\section*{Weak-kick propagation and Casida linear response}

\subsection*{1. Premises}

A system in its Kohn--Sham ground state receives an impulse of strength $\kappa$, and its dipole is followed in time. We derive that, to first order in $\kappa$, the signal oscillates at Casida's excitation energies, with Casida's oscillator strengths as weights. We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, and four premises.

\begin{enumerate}
\item[(P1)] The nuclei are fixed. The Hamiltonian $h_\sigma$ of spin $\sigma=\uparrow,\downarrow$ consists of the kinetic energy, a real local external potential, the Hartree potential and the local potential $\delta E_{\rm xc}/\delta n_\sigma$.
\item[(P2)] The theory is adiabatic: $h_\sigma$ is evaluated with the instantaneous spin densities, and it depends smoothly on them near the ground state.
\item[(P3)] Propagation and response use the same functional and the same finite real basis. The self-consistent ground-state orbitals $\phi_{j\sigma}$ are real. Their occupations $N_{j\sigma}$ are 1 (label $i$) or 0 (label $a$), and their energies obey $\varepsilon_{a\sigma}>\varepsilon_{i\sigma}$.
\item[(P4)] The ground state is stable: the matrix $\mathsf A+\mathsf B$ of Section 3 is positive definite.
\end{enumerate}

Expand the propagated orbitals as $\psi_{i\sigma}=\sum_j c_{ji,\sigma}\phi_{j\sigma}$ and form the density matrix $P_{jk,\sigma}=\sum_i c_{ji,\sigma}c^*_{ki,\sigma}$. The time-dependent Kohn--Sham equation $\mathrm i\dot\psi=h\psi$ and its complex conjugate give
\begin{equation}\label{eq:tdks}
\mathrm i\dot P_\sigma=[h_\sigma,P_\sigma],\qquad
n_\sigma(\mathbf r,t)=\sum_{jk}P_{jk,\sigma}(t)\,\phi_{j\sigma}(\mathbf r)\phi_{k\sigma}(\mathbf r).
\end{equation}
The ground state $P^0=\operatorname{diag}(N_j)$ commutes with $h^0=\operatorname{diag}(\varepsilon_j)$ and is therefore stationary. We omit the spin label where a single spin is meant.

\subsection*{2. The kick}

Add the potential energy $\kappa g_\sigma z\,\delta(t)$, with real spin weights $g_\sigma$. The delta function is the limit of short pulses of fixed area. The effect of the bounded matrix $h_\sigma$ during the pulse vanishes in this limit, so
\begin{equation}\label{eq:kick}
P_\sigma(0^+)=e^{-\mathrm i\kappa g_\sigma z}\,P^0_\sigma\,e^{\mathrm i\kappa g_\sigma z},
\end{equation}
where $z$ is the matrix of the coordinate in the basis. The signal is the change of the first moment with the same weights,
\begin{equation}
D(t;\kappa)=\sum_\sigma g_\sigma\int z\,\bigl[n_\sigma(\mathbf r,t)-n^0_\sigma(\mathbf r)\bigr]\,d^3r .
\end{equation}

\begin{quote}\textbf{Predict.} Will the signal start like a sine or like a cosine?\end{quote}

The exponentials in \eqref{eq:kick} commute with $z$, so $\operatorname{Tr}(zP_\sigma)$ is unchanged and $D(0^+;\kappa)=0$, as for a sine. Write $P=P^0+\kappa P^1+\dots$ and $D=\kappa D_1+\dots$ The first order of \eqref{eq:kick} is $P^1=-\mathrm i g[z,P^0]$, or
\begin{equation}\label{eq:init}
P^1_{jk}(0^+)=-\mathrm i g\,z_{jk}\,(N_k-N_j).
\end{equation}

\subsection*{3. Linearisation}

The density change alters the Hamiltonian to $h=h^0+\kappa v^1+\dots$ The first order of \eqref{eq:tdks} is $\mathrm i\dot P^1=[h^0,P^1]+[v^1,P^0]$, with elements
\begin{equation}\label{eq:lin}
\mathrm i\dot P^1_{jk}=(\varepsilon_j-\varepsilon_k)P^1_{jk}+(N_k-N_j)\,v^1_{jk}.
\end{equation}

\begin{quote}\textbf{Predict.} Which elements of $P^1$ can become nonzero?\end{quote}

For $N_j=N_k$ both the source in \eqref{eq:lin} and the initial value \eqref{eq:init} vanish, so these elements stay zero. What remains are the occupied--empty pairs. Label them $\mu=(i,a,\sigma)$, put $\rho_\mu=\phi_{i\sigma}\phi_{a\sigma}$, and define
\begin{equation}
X_\mu=P^1_{ai,\sigma},\quad Y_\mu=P^1_{ia,\sigma},\quad
\Delta_{\mu\nu}=(\varepsilon_{a\sigma}-\varepsilon_{i\sigma})\delta_{\mu\nu},\quad
d_\mu=g_\sigma\int z\rho_\mu\,d^3r .
\end{equation}
Each pair adds $\rho_\mu(X_\mu+Y_\mu)$ to the first-order density of its spin. Hence $D_1=d^{T}(X+Y)$, and the chain rule gives $v^1_{ai}=v^1_{ia}=[\mathsf K(X+Y)]_\mu$ with
\begin{equation}
\mathsf K_{\mu\nu}=\iint\rho_\mu(\mathbf r)\left[\frac{1}{|\mathbf r-\mathbf r'|}
+\frac{\delta^2E_{\rm xc}}{\delta n_\sigma(\mathbf r)\,\delta n_{\sigma'}(\mathbf r')}\right]\rho_\nu(\mathbf r')\,d^3r\,d^3r' .
\end{equation}
Here $\sigma'$ is the spin of pair $\nu$, and the derivative is taken at the ground state. The matrix $\mathsf K$ is real and symmetric, and by (P2) it has no memory. Taking $(j,k)=(a,i)$ and $(i,a)$ in \eqref{eq:lin} gives
\begin{equation}\label{eq:AB}
\mathrm i\frac{d}{dt}\begin{pmatrix}X\\Y\end{pmatrix}
=\begin{pmatrix}\mathsf A&\mathsf B\\-\mathsf B&-\mathsf A\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix},
\qquad \mathsf A=\Delta+\mathsf K,\quad \mathsf B=\mathsf K,
\end{equation}
with $X(0^+)=-\mathrm i d$ and $Y(0^+)=\mathrm i d$. Inserting a time dependence $e^{-\mathrm i\Omega t}$ turns \eqref{eq:AB} into Casida's eigenvalue problem.

\subsection*{4. Normal modes}

\begin{quote}\textbf{Predict.} The signal depends on $Q=X+Y$. What equation does $Q$ obey by itself?\end{quote}

The sum and the difference of the two rows of \eqref{eq:AB} are
\begin{equation}\label{eq:sumdiff}
\mathrm i\dot Q=\Delta(X-Y),\qquad \mathrm i(\dot X-\dot Y)=(\mathsf A+\mathsf B)Q .
\end{equation}
Differentiating the first and inserting the second gives coupled oscillators,
\begin{equation}
\ddot Q=-\Delta(\mathsf A+\mathsf B)Q,\qquad Q(0^+)=0,\qquad \dot Q(0^+)=-2\Delta d .
\end{equation}
By (P3) the diagonal matrix $\Delta$ is positive, so we may set $Q=\Delta^{1/2}\xi$. Then $\ddot\xi=-\mathsf C\xi$, with the symmetric Casida matrix
\begin{equation}\label{eq:C}
\mathsf C=\Delta^{1/2}(\mathsf A+\mathsf B)\Delta^{1/2}=\Delta^2+2\Delta^{1/2}\mathsf K\Delta^{1/2},
\qquad \mathsf C F_\ell=\Omega_\ell^2F_\ell .
\end{equation}
By (P4) $\mathsf C$ is positive definite. The spectral theorem then supplies real orthonormal eigenvectors $F_\ell$ and frequencies $\Omega_\ell>0$. Each component $F_\ell^T\xi$ is a harmonic oscillator that starts at zero with velocity $-2F_\ell^T\Delta^{1/2}d$. Summing these oscillators in $D_1=d^T\Delta^{1/2}\xi$ gives
\begin{equation}\label{eq:signal}
D_1(t)=-\sum_\ell f_\ell\,\frac{\sin\Omega_\ell t}{\Omega_\ell},\qquad
f_\ell=2\bigl(F_\ell^T\Delta^{1/2}d\bigr)^2 .
\end{equation}

\subsection*{5. Comparison with the frequency domain}

Casida's energies and strengths are defined by the poles and residues of the response to a periodic drive. Replace $\delta(t)$ in the perturbation by a function $\lambda(t)$. This adds $d_\mu\lambda$ to $v^1_{ai}$ and $v^1_{ia}$, hence $2d\lambda$ to the right side of the second equation in \eqref{eq:sumdiff}, and so
\begin{equation}
\ddot\xi+\mathsf C\xi=-2\Delta^{1/2}d\,\lambda .
\end{equation}
For $\lambda=e^{-\mathrm i\omega t}$ the solution with the same time dependence has $D_1=-\alpha(\omega)\lambda$, where
\begin{equation}\label{eq:alpha}
\alpha(\omega)=2d^T\Delta^{1/2}(\mathsf C-\omega^2)^{-1}\Delta^{1/2}d=\sum_\ell\frac{f_\ell}{\Omega_\ell^2-\omega^2}.
\end{equation}
The weights in \eqref{eq:signal} are therefore Casida's strengths, here for polarisation along $z$ without orientational averaging.

\begin{quote}\textbf{Predict.} Damp the kick signal by $e^{-\eta t}$, with $\eta>0$, and Fourier transform it. Does the damping change the positions of the lines, their areas, or both?\end{quote}

For $\zeta=\omega+\mathrm i\eta$ we have $\int_0^\infty e^{\mathrm i\zeta t}\sin\Omega t\,dt=\Omega/(\Omega^2-\zeta^2)$. Equations \eqref{eq:signal} and \eqref{eq:alpha} then give the equivalence
\begin{equation}\label{eq:equiv}
-\int_0^\infty D_1(t)\,e^{\mathrm i\omega t-\eta t}\,dt=\alpha(\omega+\mathrm i\eta).
\end{equation}
Define the spectrum for $\omega>0$ as $S_\eta=(2\omega/\pi)\operatorname{Im}\alpha(\omega+\mathrm i\eta)$. Taking the imaginary part term by term,
\begin{equation}
S_\eta(\omega)=\sum_\ell f_\ell\,\frac{4\eta/\pi}{(\omega-\bar\Omega_\ell^2/\omega)^2+4\eta^2},
\qquad \bar\Omega_\ell^2=\Omega_\ell^2+\eta^2 .
\end{equation}
Each line peaks at $\bar\Omega_\ell$. To find its area, note that the substitution $\omega\to\bar\Omega_\ell^2/\omega$ preserves the denominator and replaces the measure by $(\bar\Omega_\ell^2/\omega^2)\,d\omega$. Averaging the two forms of the integral and putting $w=\omega-\bar\Omega_\ell^2/\omega$ gives
\begin{equation}
f_\ell\,\frac{2\eta}{\pi}\int_{-\infty}^{\infty}\frac{dw}{w^2+4\eta^2}=f_\ell .
\end{equation}
Damping thus shifts each line and preserves its area. As $\eta\to0$ the spectrum becomes $\sum_\ell f_\ell\,\delta(\omega-\Omega_\ell)$, with the weights of degenerate modes added.

\subsection*{6. A kick of finite strength}

\begin{quote}\textbf{Predict.} How can two propagations remove the leading error of $D/\kappa$?\end{quote}

By (P2) and (P3), \eqref{eq:tdks} is a finite system of smooth ordinary differential equations. Its solution depends smoothly on the initial data, so on a fixed finite time interval $D=\kappa D_1+\kappa^2D_2+\kappa^3D_3+\dots$ is an asymptotic expansion. Subtracting the run with the opposite kick cancels the even powers:
\begin{equation}\label{eq:odd}
\frac{D(t;\kappa)-D(t;-\kappa)}{2\kappa}=D_1(t)+\kappa^2D_3(t)+O(\kappa^4).
\end{equation}
The odd part thus has corrections of relative order $\kappa^2$. If the Hamiltonian, the basis and the ground state have inversion symmetry, inversion maps one run onto the other and reverses $z$. Then $D$ is itself odd in $\kappa$, and one run suffices.

\subsection*{7. One closed-shell pair: magnesium $3s\to3p$}

Model the Mg atom by a frozen core, a doubly occupied $3s$ orbital $\phi_s$ and an empty $3p_z$ orbital $\phi_p$, separated by the gap $\omega_0$. By parity the diagonal elements of $z$ vanish; choose the signs so that $z_0=\int\phi_s z\phi_p\,d^3r>0$. There are two transitions, one for each spin. For a functional that treats the spins alike,
\begin{equation}
\Delta=\omega_0\begin{pmatrix}1&0\\0&1\end{pmatrix},\quad
\mathsf K=\begin{pmatrix}K_{\uparrow\uparrow}&K_{\uparrow\downarrow}\\K_{\uparrow\downarrow}&K_{\uparrow\uparrow}\end{pmatrix},\quad
d=z_0\begin{pmatrix}g_\uparrow\\g_\downarrow\end{pmatrix}.
\end{equation}

\begin{quote}\textbf{Predict.} What are the two modes, and which kick excites both?\end{quote}

The eigenvectors of \eqref{eq:C} are $F_\pm=(1,\pm1)^T/\sqrt2$. With $K_\pm=(K_{\uparrow\uparrow}\pm K_{\uparrow\downarrow})/2$, equations \eqref{eq:C} and \eqref{eq:signal} give
\begin{equation}\label{eq:pair}
\Omega_\pm^2=\omega_0^2+4\omega_0K_\pm,\qquad f_\pm=\omega_0z_0^2\,(g_\uparrow\pm g_\downarrow)^2,
\end{equation}
and (P4) reads $\omega_0+4K_\pm>0$. The sum of the two one-spin excitation operators is a spin scalar, and their difference is the $z$ component of a spin vector. Acting on the closed shell, they create the singlet ($+$) and the triplet with zero spin projection ($-$).

The kick $g=(1,1)$ excites the singlet alone and $g=(1,-1)$ the triplet alone, each with weight $f=4\omega_0z_0^2$. The kick $g=(1,0)$ excites both, with weights $f/4$. The triplet weight belongs to the spin-weighted signal and vanishes for a spin-independent kick.

\subsection*{8. Propagating the pair without linearising}

Define real variables by $x_\sigma+\mathrm iy_\sigma=2P_{ps,\sigma}$ and $u_\sigma=P_{ss,\sigma}-P_{pp,\sigma}$. As a further premise, take the model Hamiltonian
\begin{equation}
h_\sigma=\begin{pmatrix}0&v_\sigma\\v_\sigma&\omega_0\end{pmatrix},\qquad
v_\sigma=\sum_{\sigma'}K_{\sigma\sigma'}x_{\sigma'}
\end{equation}
at all amplitudes. Since $x_\sigma=\kappa(X_\sigma+Y_\sigma)$ to first order, its linearisation is that of Section 7. For each spin, \eqref{eq:tdks} becomes
\begin{equation}
\dot x=\omega_0y,\qquad \dot y=-\omega_0x-2vu,\qquad \dot u=2vy .
\end{equation}
Take $g=(1,\pm1)$ and the kick angle $\theta=2\kappa z_0$, with $0<\theta<\pi/2$. Equation \eqref{eq:kick} gives $(x,y,u)_\uparrow=(0,-\sin\theta,\cos\theta)$. The relation $(x,y,u)_\downarrow=(\pm x,\pm y,u)_\uparrow$ holds initially and is preserved by the equations of motion. Writing $x$, $\Lambda$, $\Omega$ for $x_\uparrow$, $K_\pm$, $\Omega_\pm$, we obtain $v_\uparrow=2\Lambda x$ and $D=2z_0x$.

\begin{quote}\textbf{Predict.} Can $u$ be eliminated, and does the frequency then depend on $\theta$?\end{quote}

The equation $\dot u=4\Lambda x\dot x/\omega_0$ integrates to $u=\cos\theta+2\Lambda x^2/\omega_0$. Inserting this in $\ddot x=\omega_0\dot y$ gives an anharmonic oscillator,
\begin{equation}
\ddot x+bx+8\Lambda^2x^3=0,\qquad b=\omega_0^2+4\omega_0\Lambda\cos\theta .
\end{equation}
The coefficient $b$ lies between $\omega_0^2$ and $\Omega^2$ and is thus positive. Multiplying by $2\dot x$ and integrating gives $\dot x^2+bx^2+4\Lambda^2x^4=\omega_0^2\sin^2\theta$, so the amplitude $x_m$ obeys
\begin{equation}\label{eq:amp}
x_m^2=\frac{\omega_0^2\sin^2\theta}{b+4\Lambda^2x_m^2}
=\frac{2\omega_0^2\sin^2\theta}{b+\sqrt{b^2+16\Lambda^2\omega_0^2\sin^2\theta}} .
\end{equation}
Now $\dot x^2=(x_m^2-x^2)[b+4\Lambda^2(x_m^2+x^2)]$. With $x=x_m\sin\varphi$, the quarter period fixes the angular frequency $\omega_\kappa$:
\begin{equation}\label{eq:period}
\frac{\pi}{2\omega_\kappa}=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{b+4\Lambda^2x_m^2(1+\sin^2\varphi)}} .
\end{equation}
The linear signal has amplitude $\kappa f/\Omega$, so we read an apparent strength from the amplitude $2z_0x_m$ as
\begin{equation}\label{eq:fk}
f_\kappa=\frac{2z_0x_m\omega_\kappa}{\kappa}=f\,\frac{x_m\omega_\kappa}{\omega_0\theta}.
\end{equation}

Expand \eqref{eq:period} in $x_m^2$. The mean of $\sin^2\varphi$ is $1/2$, so $\omega_\kappa^2=b+6\Lambda^2x_m^2+O(\theta^4)$. To the same order $b=\Omega^2-2\omega_0\Lambda\theta^2$ and $x_m^2=\omega_0^2\theta^2/\Omega^2$. Therefore
\begin{equation}\label{eq:shift}
\frac{\omega_\kappa}{\Omega}=1-\gamma\theta^2+O(\theta^4),\qquad
\gamma=\frac{\omega_0\Lambda}{\Omega^2}-\frac{3\omega_0^2\Lambda^2}{\Omega^4}=\frac{\omega_0^2\Lambda(\omega_0+\Lambda)}{\Omega^4}.
\end{equation}
The first form of \eqref{eq:amp} gives $x_m^2\omega_\kappa^2=\omega_0^2\sin^2\theta\,[1+2\Lambda^2x_m^2/\Omega^2+O(\theta^4)]$. Taking the root and expanding $\sin\theta$,
\begin{equation}\label{eq:fshift}
\frac{f_\kappa}{f}=1-\beta\theta^2+O(\theta^4),\qquad \beta=\frac16-\frac{\omega_0^2\Lambda^2}{\Omega^4}.
\end{equation}
Both quantities tend to Casida's values, with relative corrections of order $\kappa^2$. For $\gamma\neq0$ the phase difference $(\Omega-\omega_\kappa)t$ grows without bound, so the expansion \eqref{eq:odd} is not uniform in time.

\subsection*{9. Numerical illustration}

For the magnesium model assume $\omega_0=3.5$~eV, $K_{\uparrow\uparrow}=0.2$~eV, $K_{\uparrow\downarrow}=0.8$~eV and $z_0=1.0$~\AA. The results below belong to this model and rest on these assumed parameters. Frequencies are quoted as energies.

The couplings are $K_+=0.50$~eV and $K_-=-0.30$~eV, and both satisfy (P4). Equation \eqref{eq:pair} puts the singlet at $4.387$~eV, above the gap, and the triplet at $2.837$~eV, below it. The strength is $f=1.837$, and a kick on one spin gives each line the weight $0.459$. The correction coefficients are $\gamma=0.0661$ and $\beta=0.158$ for the singlet, and $\gamma=-0.181$ and $\beta=0.150$ for the triplet.

\begin{quote}\textbf{Predict.} Which way does each frequency move as the kick grows, and what does halving $\theta$ do to the deviations?\end{quote}

Evaluating \eqref{eq:amp}, \eqref{eq:period} and \eqref{eq:fk} without expansion gives the following values.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{singlet, $g=(1,1)$} & \multicolumn{2}{c}{triplet, $g=(1,-1)$}\\
$\theta$ & $\omega_\kappa$ (eV) & $f_\kappa$ & $\omega_\kappa$ (eV) & $f_\kappa$\\
\hline
0.4 & 4.3412 & 1.7910 & 2.9155 & 1.7928\\
0.2 & 4.3759 & 1.8257 & 2.8576 & 1.8262\\
0.1 & 4.3846 & 1.8344 & 2.8424 & 1.8345\\
Casida & 4.3875 & 1.8373 & 2.8373 & 1.8373\\
\hline
\end{tabular}
\end{center}

The singlet frequency falls and the triplet frequency rises with the kick, in accord with the signs of $\gamma$. Halving $\theta$ from 0.2 to 0.1 divides the frequency deviations by 4.00 (singlet) and 3.96 (triplet), and the strength deviations by 4.00 and 4.01. All four ratios are close to the factor 4 implied by \eqref{eq:shift} and \eqref{eq:fshift}. At $\theta=0.1$, which is $\kappa=0.050$~\AA$^{-1}$, the propagated signal drifts one radian out of phase with the Casida signal after a time $1/|\Omega-\omega_\kappa|$, equal to 227 fs for the singlet and 128 fs for the triplet.

The frequency ratio $\omega_\kappa/\Omega$ from \eqref{eq:period} is plotted against the kick angle $\theta$, together with the expansion \eqref{eq:shift}, for $\omega_0=3.5$~eV, $K_+=0.50$~eV and $K_-=-0.30$~eV. Both modes start at Casida's value and leave it quadratically, the singlet downwards and the triplet upwards. The expansion stays close to the singlet curve over the whole range shown, but it overestimates the rise of the triplet for strong kicks.

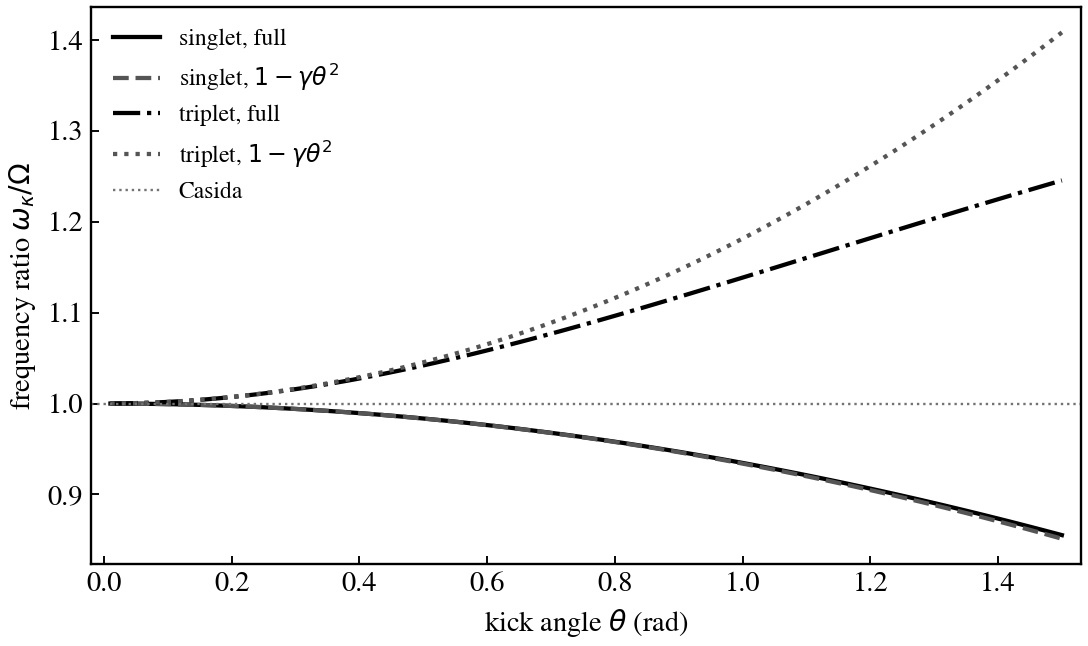

